EXTRAPOLATION ERROR IN A STEADY-STATE INTERFACE TESTER

Keep a sheet of paper at hand. At each line marked STOP, write down your prediction before you read on.

1. THE TESTER AND ITS CONVENTIONS

An indium foil is clamped between two copper bars of equal cross-section. Heat flows steadily from the hot bar through the foil into the cold bar. Each bar carries N platinum thermometers at the same set of distances x₁ … x_N from its own face at the foil. In both bars x is counted away from the foil, so x = 0 is the face.

Premises: the heat flow is one-dimensional, no heat leaves through the sides, and both bars have the same constant conductivity k. The positions and k are known without error. Every thermometer has an independent error of mean zero and standard deviation σ. At least two positions differ.

The true temperatures are then straight lines,

  hot bar: T = A_h + G₀x
  cold bar: T = A_c − G₀x

with G₀ > 0. The true heat flux is q₀ = kG₀, the true temperature jump is J₀ = A_h − A_c, and the true interface resistance for unit area is r₀ = J₀/q₀. This resistance covers the foil and its two contacts.

A separate least-squares line is fitted in each bar: a_h + b_h x in the hot one, a_c + b_c x in the cold one. From these lines come the three estimates

  jump: J = a_h − a_c
  gradient: G = (b_h − b_c)/2
  resistance: r = J/(kG)

The minus sign in G is there because the cold slope b_c has the true value −G₀.

For the figures we take a model tester with N = 4. The thermometers sit at 4.0, 8.0, 12.0 and 16.0 mm, the noise is σ = 0.01 K, and the flux is q₀ = 10 W/cm². The bar conductivity k = 400 W/(m K) and the interface resistance r₀ = 20 mm² K/W are assumed, so the results below belong to this model. It has G₀ = 250 K/m and J₀ = 2 K.

2. THE STANDARD ERROR OF THE JUMP

Let x̄ be the mean distance of the thermometers from the face, and Sxx = Σ(xᵢ − x̄)² the sum of squared deviations. In one bar with mean reading T̄, the fit gives

  b = Σ(xᵢ − x̄)Tᵢ / Sxx
  a = T̄ − b x̄

STOP. Are the errors of T̄ and b correlated?

They are not. Each reading enters T̄ with weight 1/N and b with weight (xᵢ − x̄)/Sxx. The covariance is σ² times the sum of the products of these weights, and Σ(xᵢ − x̄) = 0. Hence

  Var(T̄) = σ²/N
  Var(b) = σ²/Sxx
  Cov(T̄, b) = 0

and, from a = T̄ − b x̄,

  Var(a) = σ² [1/N + x̄²/Sxx]

The two bars have independent readings, so the variances of their intercepts add:

  SE(J) = σ √{2 [1/N + x̄²/Sxx]}

Here SE means standard error. The first term in the bracket is the noise of the mean, and the second is the slope error carried over the distance x̄ to the face. The gradient has

  Var(G) = (1/4)(2σ²/Sxx) = σ²/(2Sxx)

In the model x̄ = 10 mm and Sxx = 80 mm². The jump has a standard error of 0.0173 K, or 0.866 % of J₀. The gradient has 0.791 K/m, or 0.316 % of G₀.

3. A WRONG ATTEMPT AT THE ERROR OF THE RESISTANCE

This section is wrong. It contains one faulty line, and its final answer must not be used. Try to find the line as you read.

(W1) The resistance is r = J/(kG), and k has no error.

(W2) To first order in the reading errors, with δ for an estimate minus its true value,

  δr/r₀ = δJ/J₀ − δG/G₀

(W3) Square and average. The jump and the gradient are two different quantities, so their errors are uncorrelated and the squares add:

  Var(r)/r₀² = Var(J)/J₀² + Var(G)/G₀²

(W4) Insert the variances of section 2. With the length ℓ = J₀/G₀ = k r₀, which is the length of bar that has the same resistance as the interface, this becomes

  Var(r) = [2σ²/(kG₀)²] · [1/N + (x̄² + ℓ²/4)/Sxx]   (WRONG)

(W5) In the model ℓ = 8 mm, and the answer is SE(r) = 0.184 mm² K/W, or 0.922 % of r₀.   (WRONG)

4. THE SYMPTOM

Test the recipe of W3 on a quantity that differs from r by a known constant. Instead of extrapolating to the faces, stop at the middle of the thermometers, x = x̄, in each bar. There the fitted lines pass through the mean readings, and their difference is

  M = T̄_h − T̄_c

The resistance between these two planes is estimated by r_M = M/(kG). It contains the interface and a length x̄ of each bar.

STOP. How should the standard error of r_M compare with that of r?

Put a = T̄ − b x̄ into the jump:

  J = M − x̄(b_h − b_c) = M − 2x̄G

Divide by kG:

  r = r_M − 2x̄/k

The term 2x̄/k is a fixed number. The two estimates therefore shift by the same amount whatever the readings do, and their standard errors must be equal.

Now apply the recipe of W3 to r_M. The true value of M is J₀ + 2x̄G₀ = G₀(ℓ + 2x̄), and Var(M) = 2σ²/N. Adding relative squares gives

  Var(r_M) = [2σ²/(kG₀)²] · [1/N + (x̄ + ℓ/2)²/Sxx]

This differs from W4, which has x̄² + ℓ²/4 where the square (x̄ + ℓ/2)² now stands. In the model the recipe gives 0.232 mm² K/W for r_M and 0.184 mm² K/W for r. One recipe has assigned two uncertainties to estimates that differ by a constant, so at least one of its two uses is unsound.

5. THE FAULTY LINE

STOP. Which of W1 to W5 fails, and for which of the two pairs, (J, G) or (M, G), does it hold?

The faulty line is W3. That two quantities are different does not make their errors independent. J and G are computed from the same eight readings, and the slopes enter both of them: G is built from b_h and b_c, while J contains them through the extrapolation.

For M and G the line does hold. Section 2 showed that T̄ and b are uncorrelated within a bar, and readings in different bars are independent, so Cov(M, G) = 0. The result for r_M in section 4 is therefore sound to first order, and the one for r is not.

One disturbed reading shows the link. Let the outermost thermometer of the hot bar read high by σ, with all others free of error. The fitted line turns upward at its far end and downward at the face. The jump changes by −0.00500 K, while the gradient changes by 0.375 K/m.

STOP. The jump falls and the gradient rises. Do these two changes partly cancel in r = J/(kG), or do they reinforce each other?

They reinforce each other. The numerator falls and the denominator rises, and both changes lower r. The sign of the covariance in the next section shows that the same holds on average over all readings.

6. THE MENDED DERIVATION

Start again from W2, which was correct, and keep the cross term when squaring:

  Var(r)/r₀² = Var(J)/J₀² + Var(G)/G₀² − 2 Cov(J, G)/(J₀G₀)

The covariance is the missing piece. Within one bar,

  Cov(a, b) = Cov(T̄ − b x̄, b) = −x̄ Var(b) = −σ²x̄/Sxx

For the two bars together, the mixed terms vanish because the readings are independent:

  Cov(J, G) = Cov(a_h − a_c, (b_h − b_c)/2)
       = (1/2)[Cov(a_h, b_h) + Cov(a_c, b_c)]
       = −σ²x̄/Sxx

Note the plus sign in the second line: the two minus signs of the cold bar multiply to plus, so the bars do not cancel each other.

STOP. The covariance is negative and enters with a factor −2. Will the mended variance be larger or smaller than the wrong one?

It is larger. Multiply the variance equation by r₀² = ℓ²/k² and use J₀ = ℓG₀:

  Var(r) = [σ²/(kG₀)²] · [2/N + 2x̄²/Sxx + ℓ²/(2Sxx) + 2x̄ℓ/Sxx]

The last three terms form a perfect square:

  2x̄² + 2x̄ℓ + ℓ²/2 = 2(x̄ + ℓ/2)²

The mended result is

  SE(r) = [√2 σ/(kG₀)] · √{1/N + (x̄ + ℓ/2)²/Sxx}

It agrees with the result for r_M, as the constant difference between the two estimates demands. The symptom has gone.

The square has a simple meaning. Collect the errors of W2 bar by bar:

  δJ − ℓ δG = [δa_h − (ℓ/2)δb_h] − [δa_c − (ℓ/2)δb_c]

Each bracket is the error of a fitted line at x = −ℓ/2, a distance ℓ/2 beyond its own face. The true lines, continued to that point, have the temperatures A_h − J₀/2 and A_c + J₀/2, which are equal. The resistance error is thus set by an extrapolation over x̄ + ℓ/2, while the jump error is set by an extrapolation over x̄. The formula for SE(J) in section 2 stays as it was; what needed mending was its combination with the gradient error.

7. THE SIZE OF THE ERROR

The contributions to Var(r)/r₀² in the model tester are:

  jump, Var(J)/J₀²: 7.50 × 10⁻⁵
  gradient, Var(G)/G₀²: 1.00 × 10⁻⁵
  cross term, −2 Cov(J, G)/(J₀G₀): 5.00 × 10⁻⁵
  sum without the cross term (wrong): 8.50 × 10⁻⁵
  sum with the cross term (mended): 1.35 × 10⁻⁴

The cross term exceeds the whole gradient term. Someone who includes the gradient error but drops the covariance has kept the smaller of these two corrections.

The square roots give the standard errors:

  wrong: 0.184 mm² K/W, or 0.922 % of r₀
  mended: 0.232 mm² K/W, or 1.16 % of r₀

The slip makes the standard error too small by 20.7 % of its mended value.

Dividing the covariance by both standard errors gives the correlation coefficient of J and G,

  ρ = −x̄ / √(x̄² + Sxx/N)

which is minus the mean distance over the root-mean-square distance. In the model ρ = −0.913.

STOP. Could the slip ever make the standard error too small by half?

Within the premises it cannot. For any x̄ and ℓ,

  x̄² + ℓ²/4 = (1/2)(x̄ + ℓ/2)² + (1/2)(x̄ − ℓ/2)²

so the wrong slope term is at least half the mended one. The term 1/N is the same in both results. The wrong variance is therefore more than half the mended variance, and the standard error is understated by less than 1 − 1/√2, or 29.3 %.

The plot below shows this understatement, as a percentage of the mended standard error, against the interface resistance r₀, with the thermometer positions of the model and k = 400 W/(m K) held fixed. It is small for a small resistance, rises to a broad maximum just under the bound, and then falls slowly. The model tester, at r₀ = 20 mm² K/W, lies on the rising side.

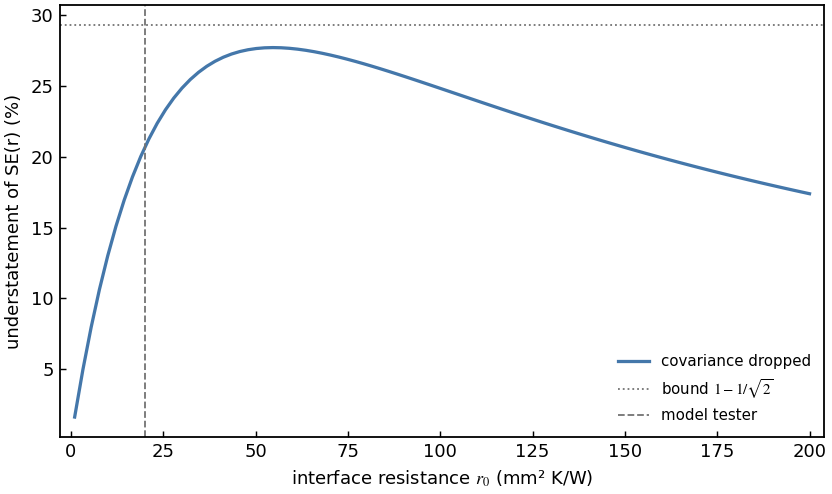

8. TWO CHECKS OF YOUR UNDERSTANDING

Check A. The flux is now taken from a separate meter whose error is independent of all bar readings and has the relative standard error w. The jump still comes from the two fits. May the squares be added?

Answer: yes. The estimate is r = J/q_m, where q_m is the reading of the meter, and the errors of J and q_m are independent by premise. To first order,

  Var(r)/r₀² = Var(J)/J₀² + w²

The form of W3 is right here because the flux no longer comes from the fits.

Check B. Every thermometer distance is doubled, in bars long enough to hold them, at the same flux and noise. Predict what happens to SE(J) and to SE(r).

Answer: x̄ doubles and Sxx grows fourfold, so x̄²/Sxx and SE(J) stay the same. In SE(r) the slope term becomes

  (2x̄ + ℓ/2)²/(4Sxx) = (x̄ + ℓ/4)²/Sxx

which is smaller than before. In the model SE(r) falls from 0.232 to 0.202 mm² K/W. The jump is no better known, but the gradient is, and its covariance with the jump has been halved.